Dear colleague,

Your hidden test asks for the outcome of an unread projective measurement of $\sigma_x$ on the driven transmon, given the homodyne record before and after it. The answer depends on how the later record is carried back to the test.

## The model

Take a two-level transmon in the rotating frame, with $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$, $\sigma_-=|g\rangle\langle e|$ and $H=\hbar\Omega\sigma_y/2$. With relaxation rate $\gamma$, measurement rate $k$ and efficiency $\eta$, the unnormalised state obeys the Itô equation

$$d\tilde\rho=\mathcal L\tilde\rho\,dt+\mathcal M\tilde\rho\,dY,\qquad \mathcal M\tilde\rho=\sqrt{\eta k}\,\{\sigma_z,\tilde\rho\},$$

$$\mathcal L\rho=-\tfrac{i\Omega}{2}[\sigma_y,\rho]+\gamma\left(\sigma_-\rho\sigma_+-\tfrac12\{\sigma_+\sigma_-,\rho\}\right)+k(\sigma_z\rho\sigma_z-\rho).$$

Here $dY=2\sqrt{\eta k}\,\langle\sigma_z\rangle dt+dW$, and $\mathrm{Tr}\,\tilde\rho$ is the record's likelihood relative to Wiener noise. I take $Y(t)$ as straight segments and use the Stratonovich generator $\mathcal G=\mathcal L-\tfrac12\mathcal M^2+\dot Y\mathcal M$. The scaled current is $J=\dot Y/(2\sqrt{\eta k})$.

Write $\tilde\rho=\tfrac12(r_0+x\sigma_x+z\sigma_z)$; a $\sigma_y$ component that starts at zero stays zero. Dropping the common decay $-2\eta k$, which cancels in probabilities, $\mathcal G$ acts on $(r_0,x,z)^T$ as

$$G=\begin{pmatrix}0&0&\mu\\0&-\kappa&\Omega\\\mu-\gamma&-\Omega&-\gamma\end{pmatrix},\qquad \mu=4\eta kJ,\quad \kappa=\tfrac{\gamma}{2}+2k(1-\eta).$$

The assumed parameters are $\Omega=$ 2 × 10⁶ s$^{-1}$, $\gamma=$ 2 × 10⁵ s$^{-1}$, $k=$ 5 × 10⁵ s$^{-1}$ and $\eta=$ 0.5. The qubit starts in $|g\rangle$. The made-up record has $J=$ −0.6 for $t_1=$ 3 × 10⁻⁷ s before the test and $J=$ 1.2 for $t_2=$ 8 × 10⁻⁷ s after it.

## Wrong attempt: do not use this result

"The later record is summarised by an effect matrix $E=e_0+e_x\sigma_x+e_z\sigma_z$, equal to the identity at the end. The same dynamics acts on it, so I step it backward with the same generator:

$$-\dot E=\mathcal G E,\qquad e(t)=e^{Gt_2}(1,0,0)^T.$$

With $X=x/r_0$ just before the test and $\varepsilon=e_x/e_0$, the projectors $O_\pm=(1\pm\sigma_x)/2$ give

$$P(+)=\frac{(1+X)(1+\varepsilon)}{2(1+X\varepsilon)}.$$

The numbers are $X=$ −0.480, $\varepsilon=$ 0.343 and $P(+)=$ 0.418."

## The symptom

Throw the later record away. Averaging over it leaves $\mathcal L$ as the generator, and the test's probability must return to $(1+X)/2=$ 0.260. The attempt's rule gives 0.232 instead. A future that nobody reads has changed the odds, because

$$\mathcal L(1)=\gamma[\sigma_-,\sigma_+]=-\gamma\sigma_z\neq0.$$

## The faulty line

It is $-\dot E=\mathcal G E$. The generator $\mathcal G$ moves states forward; an effect needs its adjoint under the trace. The formula for $P(+)$ is sound, but it was fed the wrong $\varepsilon$.

## The mended derivation

Let $\Phi$ be the forward map for the later record. The joint weight of outcome $m$ and that record is

$$\mathrm{Tr}\,\Phi(O_m\rho O_m^\dagger)=\mathrm{Tr}[\Phi^\dagger(1)\,O_m\rho O_m^\dagger].$$

Set $E=\Phi^\dagger(1)$ and divide by the sum over outcomes:

$$P(m)=\frac{\mathrm{Tr}[O_m\rho(t)O_m^\dagger E(t)]}{\sum_n\mathrm{Tr}[O_n\rho(t)O_n^\dagger E(t)]}.$$

Taking the adjoint reverses the order of the time steps, so $E$ starts from the identity at the end and obeys $-\dot E=\mathcal G^\dagger E$. Here $\mathcal M^\dagger=\mathcal M$, while

$$\mathcal L^\dagger E=\tfrac{i\Omega}{2}[\sigma_y,E]+\gamma\left(\sigma_+E\sigma_--\tfrac12\{\sigma_+\sigma_-,E\}\right)+k(\sigma_zE\sigma_z-E).$$

Now $\mathcal L^\dagger(1)=0$, which removes the symptom. Since $\mathrm{Tr}(E\tilde\rho)=e_0r_0+e_xx+e_zz$, the adjoint is the transpose:

$$e(t)=e^{G^Tt_2}(1,0,0)^T.$$

This gives $\varepsilon=$ −0.411 and $P(+)=$ 0.128. As a check without $E$, propagate the two post-test states $(1,\pm1,0)^T$ forward with $e^{Gt_2}$, and weight their final traces by $(1\pm X)/2$. The normalised result is again 0.128.

Two limits follow from the same $E$:

- For $\rho=|\psi\rangle\langle\psi|$, $E\propto|\phi\rangle\langle\phi|$ and projectors $O_m$, $P(m)\propto|\langle\phi|O_m|\psi\rangle|^2$, the Aharonov–Bergmann–Lebowitz rule.
- For a Gaussian meter $O_q\propto e^{-(q-A)^2/4s^2}$ with Hermitian $A$ and $\mathrm{Tr}(E\rho)\neq0$, the mean reading tends to $\mathrm{Re}\,[\mathrm{Tr}(EA\rho)/\mathrm{Tr}(E\rho)]$ as $s\to\infty$.

## Size of the error

| Inference | $\varepsilon$ | $P(+)$ |
|---|---|---|
| Earlier record alone | 0 | 0.260 |
| Wrong generator | 0.343 | 0.418 |
| Adjoint generator | −0.411 | 0.128 |

The slip overstates $P(+)$ by 29.0 percentage points, a factor of 3.27. It also reverses the inference: the later record lowers the odds of $+$, whereas the wrong generator raises them. The sign follows from the drive, which contributes $\dot z=-\Omega x$: a qubit found in $+$ turns toward $|g\rangle$, while the later current is positive and favours $|e\rangle$.

Does the slip reverse the inference for every later current? The plot shows $P(+)$ against the later $J$, with the earlier record and $t_2=$ 8 × 10⁻⁷ s held fixed. The two generators put $P(+)$ on opposite sides of the earlier-record value, except for weak positive currents between $J=0$ and $J=$ 0.2, where both lower it.

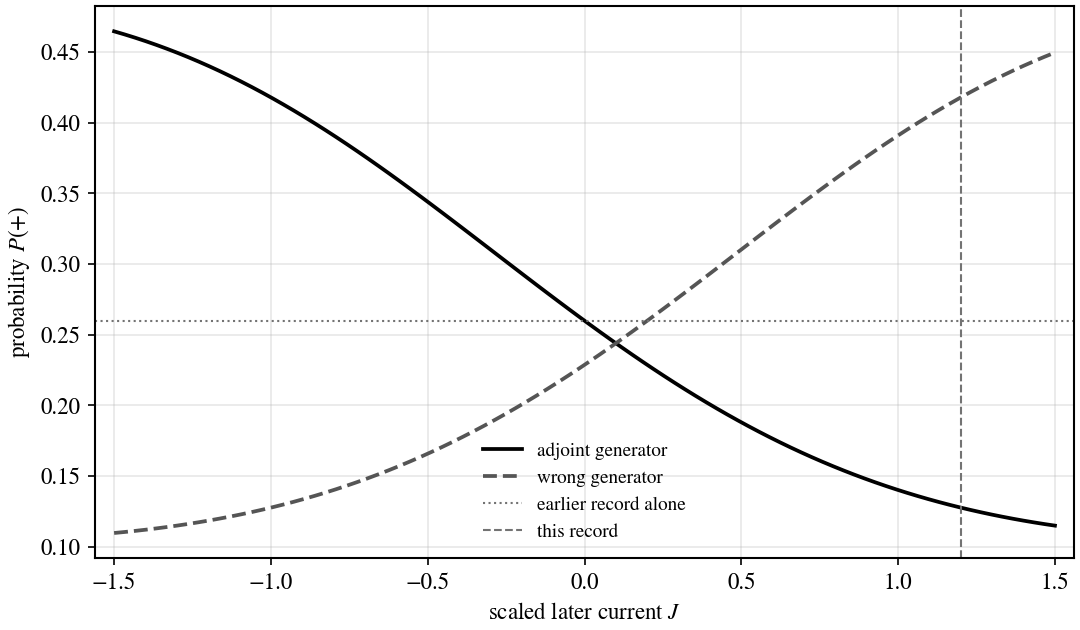

